\section*{Reading exchange and anisotropy from a hysteresis loop}

A memory stack contains two identical magnetic layers, coupled antiferromagnetically through a spacer, with the easy axis along the film normal. The field is applied along that axis. The readings below are made up for this exercise and rounded as data are. They stand for values extrapolated to $T=0$, and each $\pm$ is a standard uncertainty, independent of the others.

\begin{center}
\begin{tabular}{lll}
Event & Symbol & Reading (T)\\ \hline
Rising field: jump from zero moment to saturation & $u$ & 2.24 $\pm$ 0.02\\
Falling field: moment starts to leave saturation & $s$ & 0.81 $\pm$ 0.02\\
Falling field: moment drops to zero & $d$ & 0.50 $\pm$ 0.01
\end{tabular}
\end{center}

Your task is to find the exchange field, the anisotropy field and the field at which the two end states have equal energy. You will use $u$ and $d$ for the inference and keep $s$ as a check.

\section*{Step 1: Write the energy}

Let each layer have moment $m$ per area and rotate as a unit. The coupling energy per area is $J\cos(\theta_1-\theta_2)$ with $J>0$, where the angles are measured from the field. Each layer has the anisotropy energy $-k\cos^2\theta_i$ with $k>0$, and $k$ includes the shape term of the thin film. All fields are written as $B=\mu_0H$, in tesla. Define
\begin{equation}
B_E=\frac{J}{m},\qquad B_A=\frac{2k}{m}.
\end{equation}
The energy per area, divided by $m$, is
\begin{equation}
e=B_E\cos(\theta_1-\theta_2)-\frac{B_A}{2}\left(\cos^2\theta_1+\cos^2\theta_2\right)-B(\cos\theta_1+\cos\theta_2).
\end{equation}
One plane is enough: at fixed polar angles, the coupling energy is lowest when the transverse components of the two moments are opposite.

Set $\theta_1=\alpha+\beta$ and $\theta_2=\alpha-\beta$. Then
\begin{equation}
e=B_E\cos2\beta-\frac{B_A}{2}(1+\cos2\alpha\cos2\beta)-2B\cos\alpha\cos\beta .
\label{eq:e}
\end{equation}

\textbf{Pause and predict.} Which arrangements could be energy minima for $B>0$?

Three candidates are:
\begin{itemize}
\item antiparallel, $\alpha=\beta=\pi/2$, with $e=-B_E-B_A$;
\item parallel, $\alpha=\beta=0$, with $e=B_E-B_A-2B$;
\item flopped, $\alpha=0$, with both moments tilted by $\beta$ to opposite sides of the field.
\end{itemize}
In the flopped state $e=(2B_E-B_A)\cos^2\beta-2B\cos\beta-B_E$. For $B_A<2B_E$ its minimum is at
\begin{equation}
\cos\beta=\frac{B}{2B_E-B_A},\qquad e=-B_E-\frac{B^2}{2B_E-B_A},
\label{eq:flop}
\end{equation}
provided that $B<2B_E-B_A$.

Could a less symmetric state interfere? Put $x=\cos\alpha$ and $y=\cos\beta$. A stationary state with $|x|,|y|<1$, other than the antiparallel one, obeys
\begin{equation}
By=B_Ax(1-2y^2),\qquad Bx=y(2B_E+B_A-2B_Ax^2).
\end{equation}
Neither $x$ nor $y$ can then vanish. The determinant of second derivatives in $x$ and $y$ is
\begin{equation}
4B_A(1-2y^2)(2B_E+B_A-2B_Ax^2)-(2B+8B_Axy)^2 ,
\end{equation}
and the stationary conditions turn its first term into $4B^2$. A minimum needs $\partial^2e/\partial x^2=2By/x\ge0$, hence $xy>0$, but this makes the determinant negative. Such states are therefore not minima.

If $\sin\beta=0$ and $|x|<1$, stationarity requires $|\cos\alpha|=B/B_A$, and the curvature along $\alpha$ is $2(B^2-B_A^2)/B_A<0$. The parallel state pointing against the field has curvature $2(B_A-2B_E-B)$ along $\beta$, which is negative for $B_A<2B_E$. In that range the three listed states are the complete set of possible minima.

\section*{Step 2: Compare the energies}

\textbf{Pause and predict.} Does the flopped state have to appear between the antiparallel and parallel states in equilibrium?

Equating the antiparallel energy with Eq.~\eqref{eq:flop} gives the spin-flop field
\begin{equation}
B_{\mathrm{sf}}=\sqrt{B_A(2B_E-B_A)} .
\label{eq:sf}
\end{equation}
The flopped state must still exist there, so $B_{\mathrm{sf}}<2B_E-B_A$, which means $B_A<B_E$. Equilibrium then passes from antiparallel to flopped at $B_{\mathrm{sf}}$, and reaches saturation (the spin-flip) at $2B_E-B_A$.

For $B_E<B_A<2B_E$ the flopped state reaches saturation before its energy falls to the antiparallel value. Equilibrium skips it. Equating the antiparallel and parallel energies gives a direct metamagnetic jump at
\begin{equation}
B=B_E .
\end{equation}
For $B_A\ge2B_E$ the flopped energy has no minimum with $0<\cos\beta<1$, and the parallel state against the field lies above the one along it by $4B$. The equilibrium jump stays at $B_E$.

\section*{Step 3: Find where each state gives way}

The loop has different rising and falling fields, so its events are not equilibrium crossings. Assume that each state survives until it stops being a local minimum.

\textbf{Pause and predict.} Which second derivatives decide the fate of the antiparallel state?

From Eq.~\eqref{eq:e}, at $\alpha=\beta=\pi/2$,
\begin{equation}
e_{\alpha\alpha}=2B_A,\qquad e_{\beta\beta}=4B_E+2B_A,\qquad e_{\alpha\beta}=-2B .
\end{equation}
The determinant is $4[B_A(2B_E+B_A)-B^2]$. It vanishes at
\begin{equation}
u=\sqrt{B_A(2B_E+B_A)} .
\label{eq:u}
\end{equation}

For the parallel state, $e_{\beta\beta}=2(B+B_A-2B_E)$ and $e_{\alpha\alpha}=2(B+B_A)$, while the mixed derivative vanishes. In a falling field the moments begin to tilt at
\begin{equation}
s=2B_E-B_A .
\label{eq:s}
\end{equation}
They enter the flopped state continuously, because $\cos\beta=1$ there. For $B_A>B_E$ this state is metastable, although it is never the equilibrium state.

Its lower limit comes from a common rotation $\alpha$ of both moments. With $B=s\cos\beta$,
\begin{equation}
e_{\alpha\alpha}=2\left[(2B_E+B_A)\cos^2\beta-B_A\right],
\end{equation}
so stability ends at
\begin{equation}
d=(2B_E-B_A)\sqrt{\frac{B_A}{2B_E+B_A}} .
\label{eq:d}
\end{equation}
The square root is smaller than 1, hence $d<s$. Below $d$ the antiparallel state is the one minimum left, and the moment drops to zero. This is the falling sequence in the table.

\section*{Step 4: Invert the loop}

\textbf{Pause and predict.} Two square roots contain two unknowns. Which combination of $u$ and $d$ removes the roots?

Use the products
\begin{equation}
u^2=B_A(2B_E+B_A),\qquad ud=B_A(2B_E-B_A).
\end{equation}
Their difference is $2B_A^2$ and their sum is $4B_EB_A$. Therefore
\begin{equation}
B_A=\sqrt{\frac{u(u-d)}{2}},\qquad
B_E=\frac{u+d}{2}\sqrt{\frac{u}{2(u-d)}} .
\label{eq:inv}
\end{equation}
The readings give $B_A=$ 1.396 T and $B_E=$ 1.099 T.

The equilibrium jump is thus at 1.099 T, whereas the midpoint of the two jumps is 1.370 T. Equation~\eqref{eq:inv} shows why they differ: the square root multiplying the midpoint is below 1 whenever $u>2d$.

The regime also follows from the data. Dividing the two results gives
\begin{equation}
\frac{B_A}{B_E}=\frac{2(u-d)}{u+d},
\end{equation}
which exceeds 1 when $u>3d$. Here the ratio is 1.27. The difference $u-3d$ is 21 times its standard uncertainty $\sqrt{\sigma_u^2+9\sigma_d^2}$. Within the model, the stack is a metamagnet.

The field in units of $B_E$ is plotted against $B_A/B_E$ for the three stability limits $u$, $s$ and $d$ at $T=0$, together with the field at which the antiparallel state gives way in equilibrium. The equilibrium curve meets $s$ at $B_A=B_E$ and stays at $B=B_E$ beyond it, while $s$ and $d$ fall below. At the ratio of this stack, 1.27, the flopped state therefore appears only in the falling field, between $s$ and $d$.

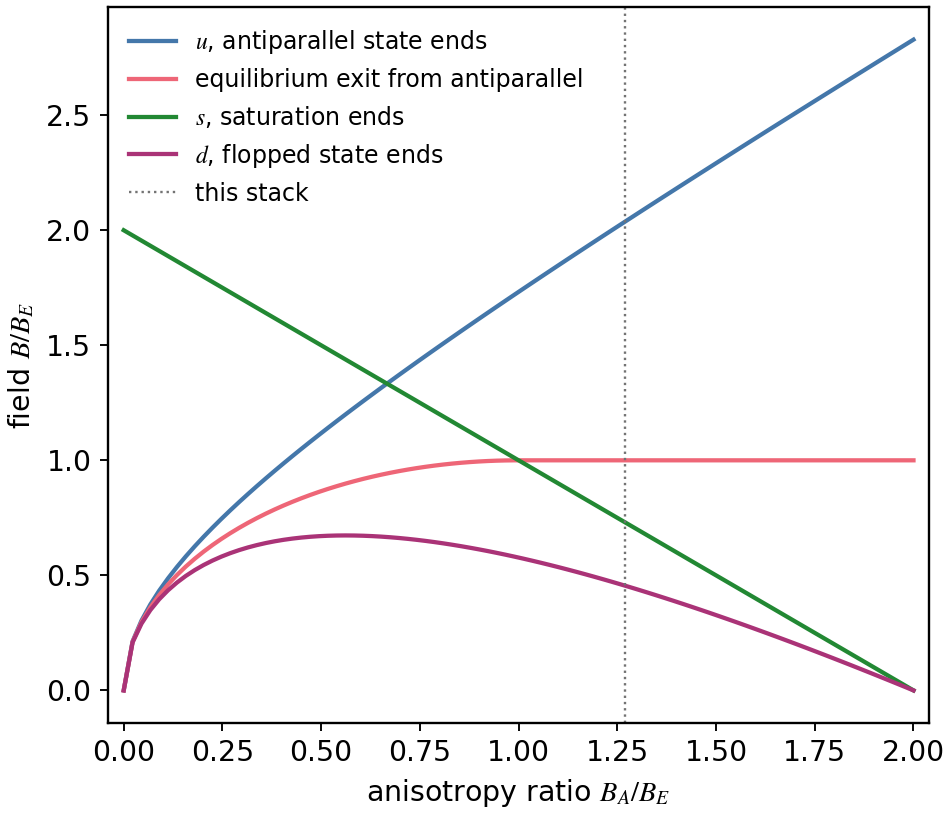

\section*{Step 5: Carry the errors through}

\textbf{Pause and predict.} The reading $d$ has the smaller uncertainty. Does it also contribute less to the uncertainty of $B_E$?

Take logarithms of Eq.~\eqref{eq:inv} and differentiate. To first order in the errors,
\begin{equation}
\frac{\delta B_A}{B_A}=\frac{2u-d}{2u(u-d)}\,\delta u-\frac{1}{2(u-d)}\,\delta d ,
\end{equation}
\begin{equation}
\frac{\delta B_E}{B_E}=\left[\frac{1}{u+d}-\frac{d}{2u(u-d)}\right]\delta u
+\left[\frac{1}{u+d}+\frac{1}{2(u-d)}\right]\delta d .
\end{equation}
For independent readings, replace each $\delta$ on the right by its standard uncertainty and add the terms in quadrature:
\begin{itemize}
\item $B_A=$ 1.396 $\pm$ 0.015 T;
\item $B_E=$ 1.099 $\pm$ 0.010 T.
\end{itemize}
For $B_E$, the relative contributions are 0.60 percent from $u$ and 0.65 percent from $d$. The reading with the smaller uncertainty contributes more, because its coefficient is larger.

\section*{Step 6: Test the model with the unused reading}

Equations~\eqref{eq:s} and \eqref{eq:inv} predict
\begin{equation}
s=\frac{ud}{B_A}=d\sqrt{\frac{2u}{u-d}} .
\end{equation}

\textbf{Pause and predict.} May you combine the uncertainties of $2B_E$ and $B_A$ in quadrature to obtain that of $s$?

No: both fields come from the same two readings, so their errors are correlated. Differentiate the last formula directly:
\begin{equation}
\frac{\delta s}{s}=-\frac{d}{2u(u-d)}\,\delta u+\left[\frac1d+\frac{1}{2(u-d)}\right]\delta d .
\end{equation}
The prediction is 0.802 $\pm$ 0.018 T. Ignoring the correlation would have given an uncertainty of 0.024 T, which is too large. The reading 0.81 $\pm$ 0.02 T differs from the prediction by less than their combined standard uncertainty, so this check does not contradict the model.

\textbf{Try it.} What fraction of the saturation moment remains just before the final drop?

The fraction is $\cos\beta=d/s=B_A/u$, which gives 0.623.

\section*{Step 7: Move to finite temperature}

Consider a second stack that flops before it saturates. At temperature $T$, let $K$ be the free energy per magnetic volume needed to turn the antiparallel axis from the normal into the plane at $B=0$. Let $\chi_\parallel$ and $\chi_\perp$ be the slopes of magnetization against applied $B$ before and after the flop, with both responses linear and $\chi_\perp>\chi_\parallel$.

\textbf{Pause and predict.} What pays for the cost $K$?

The larger response does. The free energies relative to the antiparallel state at $B=0$ are $-\chi_\parallel B^2/2$ and $K-\chi_\perp B^2/2$. They are equal at
\begin{equation}
B_{\mathrm{sf}}=\sqrt{\frac{2K}{\chi_\perp-\chi_\parallel}} .
\end{equation}
At $T=0$, with saturation magnetization $M$, the earlier model has $K=MB_A/2$, $\chi_\parallel=0$ and $\chi_\perp=M/(2B_E-B_A)$. This returns Eq.~\eqref{eq:sf}.

Suppose the equilibrium flop is read at 0.62 $\pm$ 0.01 T, with $\chi_\perp=$ 550 $\pm$ 10 and $\chi_\parallel=$ 150 $\pm$ 10 kA/(m\,T). These readings, too, are made up for the exercise and independent. Inversion gives
\begin{equation}
K=\frac{(\chi_\perp-\chi_\parallel)B_{\mathrm{sf}}^2}{2},\qquad
\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{2\sigma_B}{B_{\mathrm{sf}}}\right)^2+\frac{\sigma_\perp^2+\sigma_\parallel^2}{(\chi_\perp-\chi_\parallel)^2}.
\end{equation}
The result is $K=$ 76.9 $\pm$ 3.7 kJ/m$^3$.